# Why is the bordered Jacobian nonsingular at the latch-up trigger point?

I solve the discretised equations $F(u,V)=0$ of a CMOS inverter with its parasitic pnp–npn pair, where $u\in\mathbb R^n$ holds the unknown potentials and $V$ is the supply voltage. At the latch-up trigger point the branch turns back in $V$ and the Jacobian $J=F_u$ is singular. Pseudo-arclength continuation adds the column $F_V$ and a last row containing the tangent.

Why is the larger matrix nonsingular when $J$ is not? What does the condition "$F_V$ is not in the range of $J$" contribute? And does Newton's method then get round the fold, given that my tangent comes from the preceding point and not from the fold itself?

---

## Answer

The column $F_V$ supplies the one direction missing from the range of $J$, and the tangent row removes the one null direction that remains. A tangent from a nearby point does the same job, and for a sufficiently small step Newton's method converges to a point further along the branch. Here is the proof.

### Premises and notation

Write $z=(u,V)\in\mathbb R^{n+1}$, with all components scaled to be dimensionless. Norms are Euclidean for vectors and spectral for matrices. Put
$$A(z)=\begin{pmatrix}F_u(z)&F_V(z)\end{pmatrix},$$
an $n\times(n+1)$ matrix. Assume that $F$ is twice continuously differentiable near $z_*=(u_*,V_*)$, that $F(z_*)=0$, and that, with $J=F_u(z_*)$ and $b=F_V(z_*)$:

1. $\ker J$ is one-dimensional, spanned by a unit vector $\varphi$.
2. $b\notin\operatorname{ran}J$.
3. $\psi^TF_{uu}[\varphi,\varphi]\ne0$, where $\psi\neq0$ satisfies $\psi^TJ=0$.

Such a point is called a simple turning point here. Nonsingularity will use premises 1 and 2. Premise 3 makes the branch turn in $V$.

### Step 1: the tangent at the fold

Suppose $A(z_*)(x,s)^T=0$, that is,
$$Jx+s\,b=0 .$$
If $s\neq0$, then $b=J(-x/s)$ would lie in $\operatorname{ran}J$, against premise 2. Hence $s=0$, so $Jx=0$ and $x=\alpha\varphi$ by premise 1. Therefore
$$\ker A(z_*)=\operatorname{span}\{t_*\},\qquad t_*=(\varphi,0).$$
The kernel has dimension one, so $A(z_*)$ has full row rank $n$. The unit tangent has no component along $V$.

### Step 2: the bordered matrix is nonsingular

Consider
$$M_*=\begin{pmatrix}J&b\\ \varphi^T&0\end{pmatrix}.$$
If $M_*(x,s)^T=0$, the first $n$ rows and Step 1 give $(x,s)=\alpha(\varphi,0)$. The last row gives $\alpha\,\varphi^T\varphi=\alpha=0$. The kernel is trivial, so the square matrix $M_*$ is nonsingular.

The same argument covers a general last row $(c^T,d)$. The first rows again leave $\alpha(\varphi,0)$, and the last row demands $\alpha\,c^T\varphi=0$. The matrix is thus nonsingular if and only if $c^T\varphi\ne0$. A tangent from a neighbouring point meets this condition when its $u$-part is not orthogonal to $\varphi$.

Premise 2 cannot be dropped. If $b=Jq$ for some $q$, then $(\varphi,0)$ and $(-q,1)$ are two independent vectors in $\ker A(z_*)$. One additional row imposes one linear condition on this plane and leaves a nonzero null vector.

### Step 3: the size of the inverse

Let $A$ have full row rank, let $t$ be a unit vector with $At=0$, and let $M$ consist of $A$ with $t^T$ below it. Then
$$MM^T=\begin{pmatrix}AA^T&At\\ t^TA^T&t^Tt\end{pmatrix}=\begin{pmatrix}AA^T&0\\0&1\end{pmatrix}.$$
It follows that $(\det M)^2=\det(AA^T)>0$. The singular values of $M$ are those of $A$ together with 1, so
$$\|M^{-1}\|=\max\!\left(\frac1{\sigma_{\min}(A)},\,1\right).$$
At the fold $\sigma_{\min}(A)$ is positive although $\sigma_{\min}(J)=0$. By continuity it stays bounded away from zero near $z_*$.

### Step 4: the branch is smooth and turns in $V$

Apply the implicit function theorem to
$$\begin{pmatrix}F(z)\\ t_*^T(z-z_*)-\sigma\end{pmatrix}=0 .$$
Its derivative with respect to $z$ at $z_*$ is $M_*$, which is nonsingular. Near $z_*$ the zeros of $F$ therefore form one twice continuously differentiable curve $z(\sigma)$, with $z(0)=z_*$. Differentiating the system at $\sigma=0$ gives $A(z_*)z'(0)=0$ and $t_*^Tz'(0)=1$, hence $z'(0)=t_*$ and $V'(0)=0$.

A second differentiation of $F(z(\sigma))=0$ at $\sigma=0$ gives
$$F_{uu}[\varphi,\varphi]+Ju''(0)+b\,V''(0)=0 .$$
The terms containing $F_{uV}$ and $F_{VV}$ have dropped out because $V'(0)=0$. Multiply by $\psi^T$. Since $\operatorname{ran}J$ is the orthogonal complement of $\psi$, premise 2 means $\psi^Tb\ne0$, and
$$V''(0)=-\frac{\psi^TF_{uu}[\varphi,\varphi]}{\psi^Tb}\neq0 .$$
Thus $V'(\sigma)$ changes sign at $\sigma=0$.

### Step 5: Newton's method passes the fold

Let $z_k$ be a point of the curve near $z_*$, with unit tangent $t_k$ oriented so that $t_*^Tt_k>0$. The predictor is $z^{(0)}=z_k+h\,t_k$ with $h>0$. The corrector applies Newton's method to
$$G(z)=\begin{pmatrix}F(z)\\ t_k^T(z-z_k)-h\end{pmatrix}=0,\qquad G'(z)=\begin{pmatrix}A(z)\\ t_k^T\end{pmatrix}.$$

Choose $\rho>0$ so small that the following hold:

- In the ball of radius $2\rho$ about $z_*$, the zeros of $F$ lie on the curve of Step 4, $A$ has a Lipschitz constant $L>0$, and $V''(\sigma)$ keeps its sign on the curve.
- For curve points $z_k$ in the ball of radius $\rho$, $\|G'(z_k)^{-1}\|\le\kappa$ and $t_*^Tt_k\ge\tfrac34$.

The bound $\kappa$ exists by Step 3. The last inequality can be met because $t_k\to t_*$ as $z_k\to z_*$. Now take
$$h\le\min\!\left(\frac1{4\kappa L},\ \frac{\rho}{2}\right).$$

**The inverse at the predictor.** Since $\|G'(z^{(0)})-G'(z_k)\|\le Lh$ and $\kappa Lh\le\frac14$, the Neumann series gives
$$\|G'(z^{(0)})^{-1}\|\le\frac{\kappa}{1-\kappa Lh}\le2\kappa .$$

**The first correction.** The last component of $G(z^{(0)})$ vanishes because $t_k^Tt_k=1$. In the others, $F(z_k)=0$ and $A(z_k)t_k=0$, so Taylor's theorem leaves $\|G(z^{(0)})\|\le\frac12Lh^2$. The first Newton correction has length
$$\eta\le2\kappa\cdot\tfrac12Lh^2=\kappa Lh^2 .$$

**Convergence.** The Newton–Kantorovich theorem requires the product of the inverse bound, the Lipschitz constant and the first correction to be at most $\frac12$. Here
$$2\kappa\cdot L\cdot\eta\le2(\kappa Lh)^2\le\tfrac18 .$$
The inequality is strict, so the iteration converges quadratically to a zero $z_{k+1}$ of $G$ with
$$\|z_{k+1}-z^{(0)}\|\le2\eta\le2\kappa Lh^2\le\tfrac h2 .$$
The ball of this radius about $z^{(0)}$ lies within $\frac32h\le\frac34\rho$ of $z_k$, hence inside the ball of radius $2\rho$ about $z_*$, as the theorem needs.

**Progress.** On the curve $\sigma=t_*^T(z-z_*)$, so
$$\sigma_{k+1}-\sigma_k=h\,t_*^Tt_k+t_*^T(z_{k+1}-z^{(0)})\ge\tfrac34h-\tfrac12h=\tfrac14h .$$
Start at a small negative $\sigma$, such that the curve from there to $\sigma=0$ lies in the ball of radius $\rho$. Each step increases $\sigma$ by at least $h/4$, so finitely many steps reach $\sigma>0$, where $V'$ has the opposite sign. The fold has been passed, and each linear system on the way was nonsingular. $\blacksquare$

### Numerical illustration: the trigger point of an inverter model

**Circuit.** The pnp emitter is at the supply $V$ and its base is the n-well. The npn emitter is at ground and its base is the p-substrate. Each collector is the other transistor's base. The well is tied to the supply through $R_w$ and the substrate to ground through $R_s$. A leakage resistance $R_l$ connects well to substrate. Let $u_1$ be the emitter–base voltage of the pnp and $u_2$ the base–emitter voltage of the npn. Both transistors are modelled in forward-active operation, with collector currents $I_S e^{u_i/V_T}$, base currents smaller by the factors $\beta_p$ and $\beta_n$, and $V_T=k_BT/q$.

At 300 K the model uses these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $R_w$ | 1000 Ω |
| $R_s$ | 1100 Ω |
| $R_l$ | 5000 Ω |
| $I_S$, both transistors | 10⁻¹⁶ A |
| $\beta_p$ | 20 |
| $\beta_n$ | 4 |

**Scaled equations.** Set $x=u_1/V_T$, $y=u_2/V_T$, $w=V/V_T$, $r=R_w/R_s$, $\gamma=R_w/R_l$, $P=(R_wI_S/V_T)e^x$ and $Q=(R_wI_S/V_T)e^y$. Current balance at the well and at the substrate, multiplied by $R_w/V_T$, reads
$$F_1=x+\frac P{\beta_p}-Q-\gamma(w-x-y)=0,$$
$$F_2=ry+\frac Q{\beta_n}-P-\gamma(w-x-y)=0 .$$
Because $dP/dx=P$ and $dQ/dy=Q$,
$$J=\begin{pmatrix}a&\gamma-Q\\ \gamma-P&r+\gamma+Q/\beta_n\end{pmatrix},\qquad a=1+\gamma+\frac P{\beta_p},\qquad F_w=-\gamma\begin{pmatrix}1\\1\end{pmatrix}.$$

**Locating the fold.** The condition $\det J=0$ is linear in $Q$ and gives
$$Q=\frac{a(r+\gamma)+\gamma(P-\gamma)}{P-\gamma-a/\beta_n}.$$
The numerator equals $(1+\gamma)(r+\gamma)-\gamma^2$ plus a positive multiple of $P$, so it is positive. Since $Q>0$, the denominator is positive too, and $P>\gamma$. Subtracting the two balances eliminates $w$:
$$x+\Big(1+\frac1{\beta_p}\Big)P=ry+\Big(1+\frac1{\beta_n}\Big)Q .$$
With $x=\ln[PV_T/(R_wI_S)]$, $y=\ln[QV_T/(R_wI_S)]$ and the formula for $Q$, this is one equation for $P$. Its root is $P=$ 1.18, with $Q=$ 2.40. The first balance then gives $w$, and the trigger voltage of the model is $V_*=$ 4.501 V. There $u_1=$ 0.684 V and $u_2=$ 0.702 V, and the well–substrate junction is reverse biased by 3.12 V, consistent with forward-active operation.

**Checking the premises.** $J\neq0$ is singular, so its kernel is one-dimensional. Null vectors are
$$\varphi\propto(Q-\gamma,\ a),\qquad \psi=(P-\gamma,\ a).$$
Both components of $\psi$ are positive, hence $\psi^TF_w=-\gamma(\psi_1+\psi_2)<0$ and premise 2 holds. For premise 3,
$$\psi^TF_{uu}[\varphi,\varphi]=-\varphi_1^2P\Big(1+\gamma+\frac\gamma{\beta_p}\Big)-\varphi_2^2Q\Big(P-\gamma-\frac a{\beta_n}\Big)<0 .$$
Step 4 therefore gives $w''(0)<0$, with the value −3.28: the trigger point is a local maximum of the supply voltage along the branch.

**The bordered matrix.** With unit $\varphi$, the matrix $M_*$ is

| | $x$ | $y$ | $w$ |
|---|---|---|---|
| $F_1$ | 1.26 | −2.20 | −0.200 |
| $F_2$ | −0.979 | 1.71 | −0.200 |
| tangent | 0.868 | 0.497 | 0 |

Its upper left block $J$ has determinant zero. The whole matrix has determinant 0.900 and smallest singular value 0.281.

The determinants of $J$ and of the bordered matrix, whose last row is the unit tangent at each point, are plotted along the branch against $x_*-x$, where $x_*$ is the value of $x$ at the trigger point and the circuit parameters are those of the table. The branch is followed from right to left as $x$ increases. The determinant of $J$ changes sign at the trigger point, while that of the bordered matrix stays positive throughout.

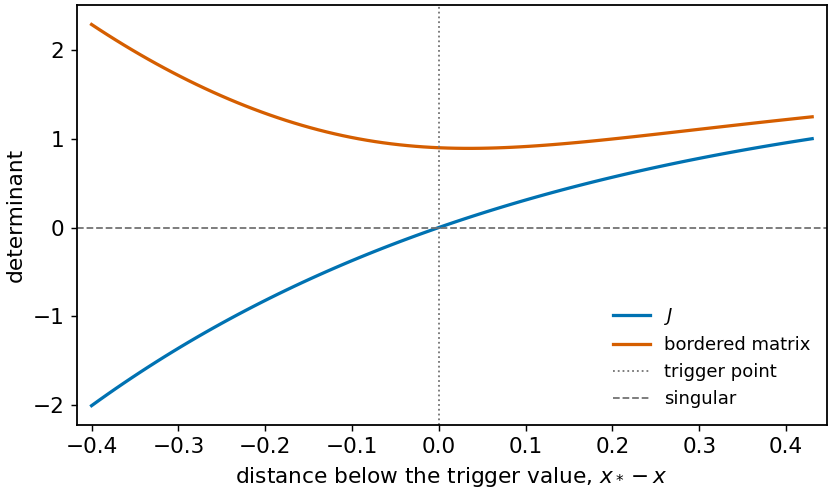

**One step across the fold.** Start on the branch with $x$ lower by 0.1 than at the trigger point, where $V$ is 0.545 mV below $V_*$. Use that point's tangent and the scaled step $h=$ 0.25. The corrector residuals are

| Newton corrections made | $\lVert G\rVert$ |
|---|---|
| none | 0.0248 |
| one | 7.16 × 10⁻⁴ |
| two | 6.86 × 10⁻⁷ |

After the third correction $x$ exceeds its trigger value by 0.137, and $V$ is 1.11 mV below $V_*$. The $V$-component of the oriented tangent, which has the sign of $\det J$ in this two-unknown model, was positive at the start and is negative at the new point. One regular Newton solve has carried the model inverter from the rising to the falling side of its latch-up trigger point.